# Computational alchemy: the assumption of a fixed cell

**On the virtual crystal.** Al (A) and Ga (B) occupy the $N$ cation sites $\mathbf R$ of a zinc-blende crystal with lattice constant $a_0$ and volume $\Omega=a_0^3/4$ per primitive cell. The label is $\sigma_{\mathbf R}=+1$ for Al and $-1$ for Ga. The nuclei are static, the temperature is zero, and the cations act through local pseudopotentials $v_A$ and $v_B$. The virtual crystal (VCA) carries $(v_A+v_B)/2$ on every cation site, so any occupation has the potential

$$v(\mathbf r)=v_{\rm VCA}(\mathbf r)+\sum_{\mathbf R}\sigma_{\mathbf R}\,\Delta v(\mathbf r-\mathbf R),\qquad \Delta v=\tfrac12(v_A-v_B).$$

We take the virtual crystal to be a mechanically stable insulator at zero stress, with an energy that is smooth in $\Delta v$, in the displacements and in the strain. "Order" counts powers of $\Delta v$.

The assumption examined here is that the periodic cell keeps the size and shape it has in the virtual crystal, whatever the occupation. Such a cell is called *clamped*. A cell whose size and shape minimise the energy is called *free*.

**On the second-order energy.** Scale $\Delta v$ by $\lambda$. By the Hellmann–Feynman theorem, $dE/d\lambda$ is the integral of the density times $v-v_{\rm VCA}$. The density is $n_0+\lambda\chi(v-v_{\rm VCA})$ to first order, where $\chi$ is the static response of the interacting electrons to an external potential. Integration from $\lambda=0$ to $1$ gives

$$E=E_{\rm VCA}+K\sum_{\mathbf R}\sigma_{\mathbf R}+\frac12\sum_{\mathbf R,\mathbf R'}J(\mathbf R-\mathbf R')\,\sigma_{\mathbf R}\sigma_{\mathbf R'},$$

with $K=\int n_0\,\Delta v\,d^3r$ and $J(\mathbf R-\mathbf R')=\langle\Delta v_{\mathbf R}|\chi|\Delta v_{\mathbf R'}\rangle$. Here $\Delta v_{\mathbf R}$ is $\Delta v$ centred on $\mathbf R$, and the sum includes $\mathbf R=\mathbf R'$. The ion–ion energy adds terms to $K$ and $J$ that contain the difference of the ionic charges. They vanish here because both cations are given the same charge.

Define $\sigma_{\mathbf q}=N^{-1}\sum_{\mathbf R}\sigma_{\mathbf R}e^{-i\mathbf q\cdot\mathbf R}$ and $J(\mathbf q)=\sum_{\mathbf R}J(\mathbf R)e^{-i\mathbf q\cdot\mathbf R}$. For an Al fraction $x$, the $\mathbf q=0$ component is $\bar\sigma=2x-1$. Since $\sigma_{\mathbf R}^2=1$, Parseval's theorem gives

$$\sum_{\mathbf q\ne0}|\sigma_{\mathbf q}|^2=1-\bar\sigma^2=4x(1-x).\tag{1}$$

**On the relaxation term, where the assumption enters.** Expand the displacements of the two atoms of each primitive cell in the same Fourier series, with six-component amplitudes $u_{\mathbf q}$. Let $\Phi(\mathbf q)$ be the force-constant matrix of the virtual crystal and $F(\mathbf q)$ the force per unit $\sigma_{\mathbf q}$. The displacements add, per primitive cell,

$$\sum_{\mathbf q}\Big[\tfrac12u_{\mathbf q}^\dagger\Phi\,u_{\mathbf q}-{\rm Re}\big(u_{\mathbf q}^\dagger F\sigma_{\mathbf q}\big)\Big].$$

For $\mathbf q\ne0$ the minimum lies at $u_{\mathbf q}=\Phi^{-1}F\sigma_{\mathbf q}$, and $J$ is replaced by

$$\tilde J(\mathbf q)=J(\mathbf q)-F^\dagger\Phi^{-1}F.\tag{2}$$

At $\mathbf q=0$ the matrix $\Phi$ has no inverse, because rigid translations cost no energy. A uniform change of the cations preserves the tetrahedral symmetry of both sites, so $F(0)=0$. Nothing moves, and $\tilde J(0)=J(0)$.

The assumption entered with the Fourier series. A periodic displacement leaves the cell unchanged, whereas a homogeneous strain $\varepsilon$ has the displacement $\varepsilon\mathbf R$, which is not periodic. The six components of $\varepsilon$ were left out of the minimisation.

**On the linear term, which supplies the correction.** The coefficient $K$ depends on strain. By cubic symmetry its linear change is proportional to the trace:

$$K(\varepsilon)=K-\Omega\tau\,{\rm tr}\,\varepsilon,\qquad \tau=-\frac{\partial K}{\partial\Omega}.$$

Thus $\tau\bar\sigma$ is the first-order pressure in the clamped cell. Translation invariance forbids a bilinear coupling of $\varepsilon$ to $\sigma_{\mathbf q}$ or $u_{\mathbf q}$ at $\mathbf q\ne0$, so (2) is unchanged there. The coupling of shear to the relative shift of the two sublattices is absorbed by using the relaxed-ion elastic tensor $C$. The strain then adds, per primitive cell,

$$\Omega\Big[\tfrac12\,\varepsilon:C:\varepsilon-\tau\bar\sigma\,{\rm tr}\,\varepsilon\Big].\tag{3}$$

The driving stress is isotropic, so the minimum is a pure dilation. With the bulk modulus $B=(C_{11}+2C_{12})/3$, it is

$$\varepsilon=\frac{\tau\bar\sigma}{3B}\,\mathbb 1.$$

The lattice constant is therefore linear in $x$ at this order. Setting $\bar\sigma=\pm1$ relates $\tau$ to the mismatch of the two compounds:

$$f=\frac{a_A-a_B}{a_0}=\frac{2\tau}{3B}.$$

Inserting the minimising strain in (3) gives the first correction,

$$\boxed{\;\frac{\delta E}{N}=-\frac12W\bar\sigma^2,\qquad W=\frac{\Omega\tau^2}{B}=\frac94\,\Omega Bf^2\;}\tag{4}$$

A free cell thus has $\tilde J(0)=J(0)-W$. Because $\tau$ is of first order, $W$ is of second order, like the terms that were kept. In real space, (4) adds $-W/N$ to the coupling of every pair of sites, regardless of their distance. No set of couplings of fixed finite range reproduces it in an arbitrarily large crystal.

**On formation energies.** Let $\Delta H$ be the energy per cation of an arrangement minus the weighted energies of pure AlAs and GaAs, with all three clamped or all three free. The pure compounds have the energies $E_{\rm VCA}/N\pm K+\tilde J(0)/2$. The constant and linear terms cancel, and (1) gives

$$\Delta H=\frac12\sum_{\mathbf q\ne0}\big[\tilde J(\mathbf q)-\tilde J(0)\big]\,|\sigma_{\mathbf q}|^2.\tag{5}$$

Lowering $\tilde J(0)$ by $W$ yields

$$\Delta H_{\rm free}-\Delta H_{\rm clamped}=2x(1-x)\,W.\tag{6}$$

This shift is the same for all arrangements of one composition. It leaves their energetic order unchanged and raises them all against separation into the two compounds. At $x=1/2$ the alloy's own correction (4) vanishes, and the whole of (6) comes from the relaxation of the two references.

**On the limit $\mathbf q\to0$, which differs from the value at $\mathbf q=0$.** For acoustic displacements $F$ is of order $q$ and $\Phi$ of order $q^2$, so $F^\dagger\Phi^{-1}F$ has a finite limit along a given unit vector $\mathbf n$. We obtain it from local elasticity, for directions in which no macroscopic electric field arises.

Let the composition vary slowly with $z=\mathbf n\cdot\mathbf r$, and put $\mathbf g=d\mathbf u/dz$. The local strain is $\varepsilon_{ij}=(n_ig_j+n_jg_i)/2$, and $\mathbf g$ averages to zero because $\mathbf u$ is periodic. The local form of (3) is

$$\Omega\Big[\tfrac12\,\mathbf g\cdot\Gamma\mathbf g-\tau(\sigma-\bar\sigma)\,\mathbf n\cdot\mathbf g\Big],\qquad \Gamma_{ik}=\sum_{j,l}C_{ijkl}n_jn_l.$$

Along [001] and [110], $\mathbf n$ is an eigenvector of $\Gamma$, with the eigenvalue $C_{\mathbf n}$ given by

$$C_{001}=C_{11},\qquad C_{110}=\tfrac12(C_{11}+C_{12})+C_{44}.$$

Minimisation gives

$$\mathbf g=\frac{\tau(\sigma-\bar\sigma)}{C_{\mathbf n}}\,\mathbf n,\qquad F^\dagger\Phi^{-1}F\to W_{\mathbf n}=\frac{\Omega\tau^2}{C_{\mathbf n}}=\frac{B}{C_{\mathbf n}}\,W.\tag{7}$$

Both directions meet the condition on the field. In zinc blende, the piezoelectric polarisation along one cubic axis is proportional to the shear in the plane of the other two. It is zero for the [001] strain and perpendicular to $\mathbf n$ for the [110] strain, so it leaves no bound charge.

Stability requires $C_{11}>C_{12}$ and $C_{44}>0$. The differences

$$C_{001}-B=\tfrac23(C_{11}-C_{12}),\qquad C_{110}-B=\tfrac16(C_{11}-C_{12})+C_{44}$$

are therefore positive, and $0<W_{\mathbf n}<W$ for $f\ne0$. The relaxation energy at $\mathbf q=0$, which is $0$ for the clamped cell and $W$ for the free one, agrees with the limit in neither case.

**On thick superlattices.** Take a period of $M$ cation planes with spacing $d$, made of one block of $xM$ Al planes and one block of Ga planes. Its nonzero wavevectors are $q_j=2\pi j/(Md)$ with $0<|j|\le M/2$, the zone boundary being counted once. A geometric sum gives

$$|\sigma_{q_j}|^2=\frac{4\sin^2(\pi jx)}{M^2\sin^2(\pi j/M)}\le\frac1{j^2}.$$

The weight stays in the low harmonics, whose wavevectors tend to zero as $M$ grows.

We take the unrelaxed $J(\mathbf q)$ to be continuous at $\mathbf q=0$, as befits a substitution that carries no net charge and, by tetrahedral symmetry, no dipole. Equations (1), (5) and (7) then give, for $M\to\infty$,

$$\Delta H^\infty_{\rm clamped}=-2x(1-x)\,W_{\mathbf n},\qquad \Delta H^\infty_{\rm free}=2x(1-x)\,(W-W_{\mathbf n}).\tag{8}$$

The correction reverses the sign. Its ratio to the magnitude of the clamped result is $C_{\mathbf n}/B$, independent of the mismatch. The layers relieve their stress along $\mathbf n$, while the clamped references relieve none and the free references relieve all of it.

For [001], the free result can be rewritten as

$$\Delta H^\infty_{\rm free}=x(1-x)\,\Omega Yf^2,\qquad Y=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

This is the weighted biaxial energy $\Omega Y\varepsilon_\parallel^2$ of two layers with the in-plane strains $-(1-x)f$ and $xf$.

**On finite periods.** A model of the [001] stack extends (8) to every $M$. Cation plane $l$ moves by $u_l$ and the following anion plane by $w_l$, both along the growth axis. Neighbouring planes are joined by springs of stiffness $k$, whose natural length changes by $s\sigma_l$. The energy per in-plane cell is

$$\frac k2\sum_l\Big[(w_l-u_l-s\sigma_l)^2+(u_l-w_{l-1}-s\sigma_l)^2\Big].$$

In the basis $(u,w)$ this gives

$$\Phi=k\begin{pmatrix}2&-1-e^{-iqd}\\-1-e^{iqd}&2\end{pmatrix},\qquad F=ks\begin{pmatrix}0\\1-e^{iqd}\end{pmatrix}.$$

Since $\det\Phi=4k^2\sin^2(qd/2)$ and $|1-e^{iqd}|^2=4\sin^2(qd/2)$, we find $F^\dagger\Phi^{-1}F=2ks^2$ at every $q\ne0$. Matching a uniform stretch along the axis to (3) fixes $k=2\Omega C_{11}/d^2$ and $ksd=\Omega\tau$, so that $2ks^2=W_{001}$.

Let the unrelaxed coupling reach to adjacent cation planes, with $J(q)-J(0)=\gamma(1-\cos qd)$. Its contribution to (5) is $\gamma/2$ times the average of $1-\sigma_l\sigma_{l+1}$. Each interface therefore costs $\gamma$ per in-plane cell, and with two interfaces per period

$$\Delta H_{\rm clamped}=\frac{2\gamma}{M}-2x(1-x)\,W_{001},\qquad \Delta H_{\rm free}=\frac{2\gamma}{M}+2x(1-x)\,(W-W_{001}).\tag{9}$$

**On the size for an AlAs/GaAs model.** The compiled elastic constants of AlAs (Krieger 1995) are $C_{11}$ = 119.9 GPa, $C_{12}$ = 57.5 GPa and $C_{44}$ = 56.6 GPa. We use them for the virtual crystal. The two sets differ at first order, which changes $W$ at third order.

The model has an assumed lattice constant $a_0$ = 0.56 nm, an assumed mismatch $f$ = 0.15 % and an assumed interface energy $\gamma$ = 2 meV. The energies below are those of this model.

These inputs give $B$ = 78.3 GPa, $\tau$ = 0.176 GPa and $W$ = 0.109 meV. At $x=1/2$ the correction (6) is 0.0543 meV per cation. The thick-layer limits (8) at this composition are:

| Direction | $C_{\mathbf n}$ (GPa) | Clamped (meV) | Free (meV) | $C_{\mathbf n}/B$ |
|---|---|---|---|---|
| [001] | 119.9 | −0.0355 | 0.0188 | 1.53 |
| [110] | 145.3 | −0.0293 | 0.0250 | 1.86 |

For [001] superlattices with equal layers, (9) gives:

| $M$ | Clamped (meV) | Free (meV) | Correction as % of the free value |
|---|---|---|---|
| 2 | 1.96 | 2.02 | 2.69 |
| 20 | 0.165 | 0.219 | 24.8 |
| 200 | −0.0155 | 0.0388 | 140 |

The interface term falls as $1/M$ while the correction stays constant, so its share grows with the period. The clamped formation energy turns negative beyond $M=4\gamma/W_{001}$, which is 113 planes. The free formation energy is positive at every period.

The formation energy $\Delta H$ of (9) is plotted against the period for [001] superlattices with equal layers, at $f$ = 0.15 % and $\gamma$ = 2 meV. The free and clamped curves stay 0.0543 meV apart and fall towards the thick-layer limits (8), 0.0188 meV and −0.0355 meV respectively. Only the clamped curve crosses zero, so beyond 113 planes the two cells disagree on whether the superlattice is stable against separation into AlAs and GaAs.

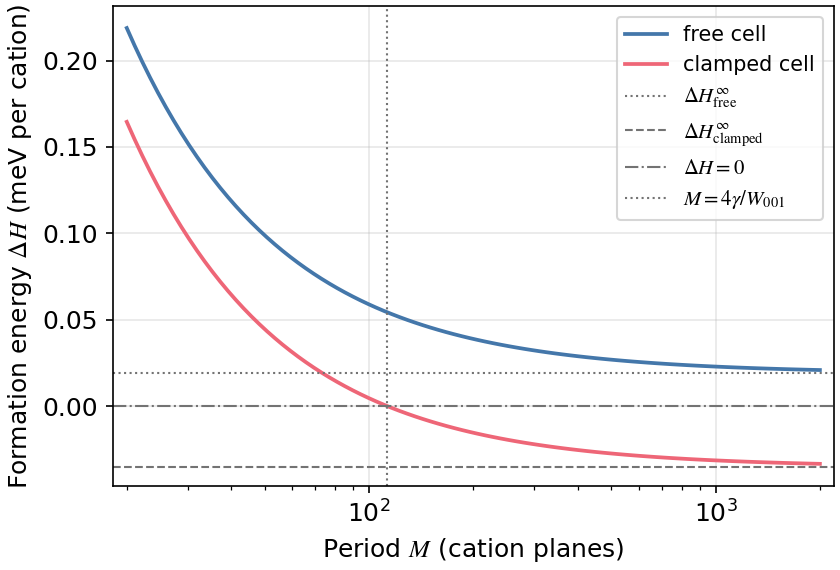

**On the band offset.** Define $\Delta_v$ as the mean energy of the states at the valence-band top inside a thick AlAs layer, minus that inside the adjoining GaAs layer. By (7), the strains of the two layers along $\mathbf n$ differ by $2\tau/C_{\mathbf n}=3Bf/C_{\mathbf n}$, which is 0.294 % for [001] in the model. This difference belongs to the $\mathbf q\ne0$ relaxation, so the clamped calculation already contains its effect on the offset.

Freeing the cell adds a dilation common to both layers, ${\rm tr}\,\varepsilon=\tfrac32f\bar\sigma$. Let $b=\partial\Delta_v/\partial\ln\Omega$ be the response of the offset to such a dilation, with the ions relaxed. For $\Delta v=0$ the two layers are the same crystal and the offset vanishes at every strain, so $b$ is itself of first order. The leading change is

$$\delta\Delta_v=\tfrac32\,b\,f\,(2x-1).\tag{10}$$

This is of second order, and it vanishes for layers of equal thickness. With an assumed $b$ = 1 eV and an Al fraction of 0.75, it is 1.1 meV. Freeing the cell thus changes the formation energy at its leading order, the second, and leaves the first-order band offset unchanged.